One-third factor in the thermal density-gradient potential

STATEMENT

Electrons of constant isotropic mass m are in thermal equilibrium in a smooth potential energy V(r). They obey Boltzmann statistics, and β = 1/(kT). The quantum correction Q is defined through the density n by

n = N exp[−β(V + Q)],  N = g e^(βμ) (m/(2πβħ²))^(d/2),

with spin degeneracy g, chemical potential μ and dimension d. Expanded in ħ at fixed N,

Q = −(ħ²/(6m)) (∇²√n)/√n + O(ħ⁴).

A single state ψ = √n exp(iS/ħ) has the Bohm potential

B = −(ħ²/(2m)) (∇²√n)/√n,

which the real part of the Schrödinger equation adds to V. With B evaluated on the thermal density, Q = B/3 + O(ħ⁴).

SMALLEST MODEL: ONE HARMONIC MODE

Let V = mω²x²/2 across a model transistor channel, with free motion along it. The free directions and e^(βμ) multiply n and N alike and drop out of Q. With u = ħω/(2kT) and y = x√(mω/ħ), the closed forms are

Q = kT [½ ln(sinh 2u/(2u)) − (u − tanh u) y²],
B = kT [u tanh u − u tanh²u · y²].

The ratios Q/B of the constant terms and of the y² terms are

R₀ = ln(sinh 2u/(2u))/(2u tanh u) = 1/3 + u²/15 + O(u⁴),
R₂ = (u − tanh u)/(u tanh²u) = 1/3 + 4u²/45 + O(u⁴).

Both tend to 1/3 as u → 0, as the general statement requires. Both tend to 1 as u → ∞, where the ground state alone remains and Q becomes its Bohm potential.

Both ratios climb steadily from 1/3 towards 1 as u grows, with R₀ below R₂ throughout the range shown. They are plotted against u on a logarithmic axis, and no other parameter enters.

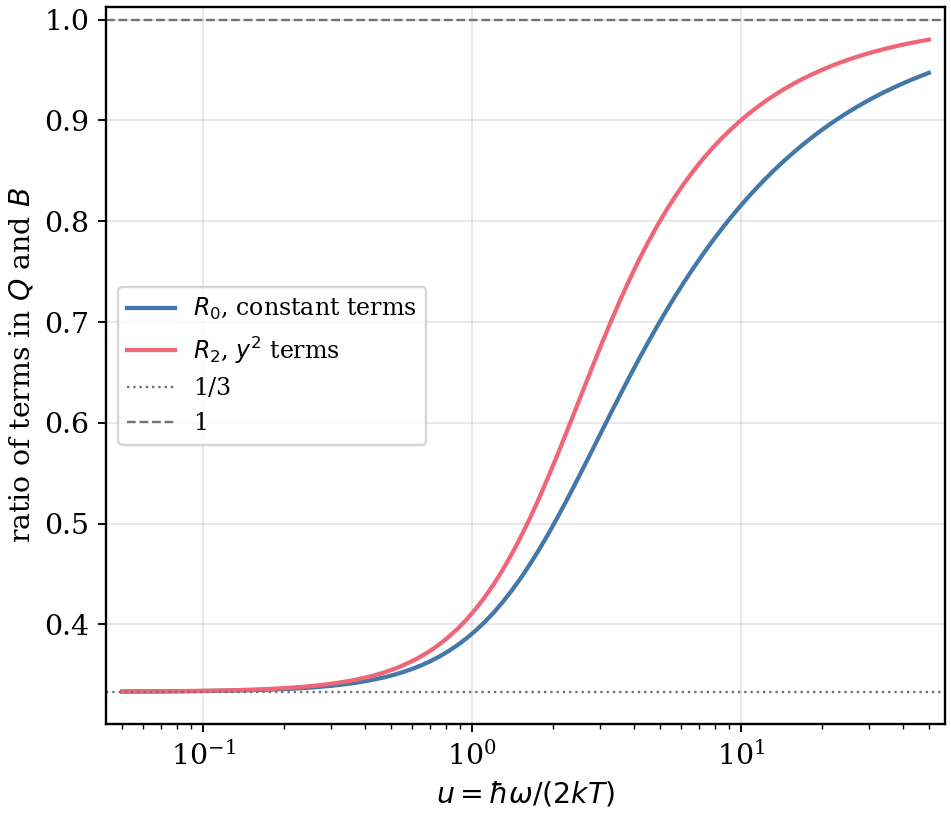

Numbers at 500 K, for three assumed mode energies ħω:

ħω = 20 meV: u = 0.232, Q(0) = 0.768 meV, B(0) = 2.28 meV, R₀ = 0.337, R₂ = 0.338
ħω = 60 meV: u = 0.696, Q(0) = 6.56 meV, B(0) = 18.1 meV, R₀ = 0.363, R₂ = 0.374
ħω = 200 meV: u = 2.32, Q(0) = 52.0 meV, B(0) = 98.1 meV, R₀ = 0.530, R₂ = 0.600

Both ratios rise from line to line, away from 1/3.

The factor also sets the width that a density-gradient solver returns. Such a solver finds n from kT ln n + V + λB = constant. Inserting n ∝ exp(−s y²) and collecting the y² terms gives s = u − λus², whose positive root is

s = [√(1 + 4λu²) − 1]/(2λu).

The exact value is s = tanh u, and the standard deviation is σ = √(ħ/(2mωs)). For the 60 meV mode and an assumed mass of 0.4 electron masses:

exact: σ = 1.624 nm
λ = 1/3: σ = 1.613 nm
λ = 1: σ = 1.759 nm

In this mode λ = 1/3 gives the smaller error. For small u the root is s = u − λu³ + O(u⁵), while tanh u = u − u³/3 + O(u⁵). Matching the cubic terms requires λ = 1/3.

PROOF OF THE GENERAL STATEMENT

1. The operator ρ = exp(−βĤ) obeys ∂ρ/∂β = −½(Ĥρ + ρĤ). Let f(r,p) be its Wigner transform, normalised so that f = 1 at β = 0, and let H = p²/(2m) + V. Through order ħ²,

∂f/∂β = −Hf + (ħ²/8) [Σᵢⱼ (∂ᵢ∂ⱼV) ∂²f/∂pᵢ∂pⱼ + ∇²f/m].

2. Insert f = e^(−βH)(1 + ħ²w). The terms of order ħ² give

∂w/∂β = (1/8) [β² Σᵢⱼ pᵢpⱼ ∂ᵢ∂ⱼV/m² − 2β∇²V/m + β²|∇V|²/m].

Integration from w = 0 at β = 0 yields

w = −β²∇²V/(8m) + β³|∇V|²/(24m) + β³ Σᵢⱼ pᵢpⱼ ∂ᵢ∂ⱼV/(24m²).

3. The density is g e^(βμ) ∫f dᵈp/(2πħ)ᵈ. The Gaussian average ⟨pᵢpⱼ⟩ = δᵢⱼ m/β turns the last term of w into β²∇²V/(24m). Hence

n = N e^(−βV) {1 − (ħ²β²/(12m)) [∇²V − (β/2)|∇V|²] + O(ħ⁴)}.

4. Taking the logarithm and comparing with the definition of Q,

Q = (ħ²β/(12m)) [∇²V − (β/2)|∇V|²] + O(ħ⁴).

5. At lowest order √n ∝ e^(−βV/2), so

(∇²√n)/√n = −(β/2) [∇²V − (β/2)|∇V|²] + O(ħ²).

Eliminating the bracket gives Q = −(ħ²/(6m)) (∇²√n)/√n + O(ħ⁴). ∎

PROOF OF THE MODEL FORMULAS

Mehler's formula sums the Boltzmann-weighted oscillator states:

⟨x|e^(−βĤ)|x⟩ = √(mω/(2πħ sinh 2u)) exp(−y² tanh u).

The matching classical prefactor is √(m/(2πβħ²)) = √(mω/(4πħu)), and βV = uy². Solving the definition for Q gives the stated Q. Two derivatives of √n ∝ exp(−½y² tanh u) give (√n)″/√n = (mω/ħ)(y² tanh²u − tanh u). Multiplication by −ħ²/(2m), with ħω = 2ukT, gives the stated B. ∎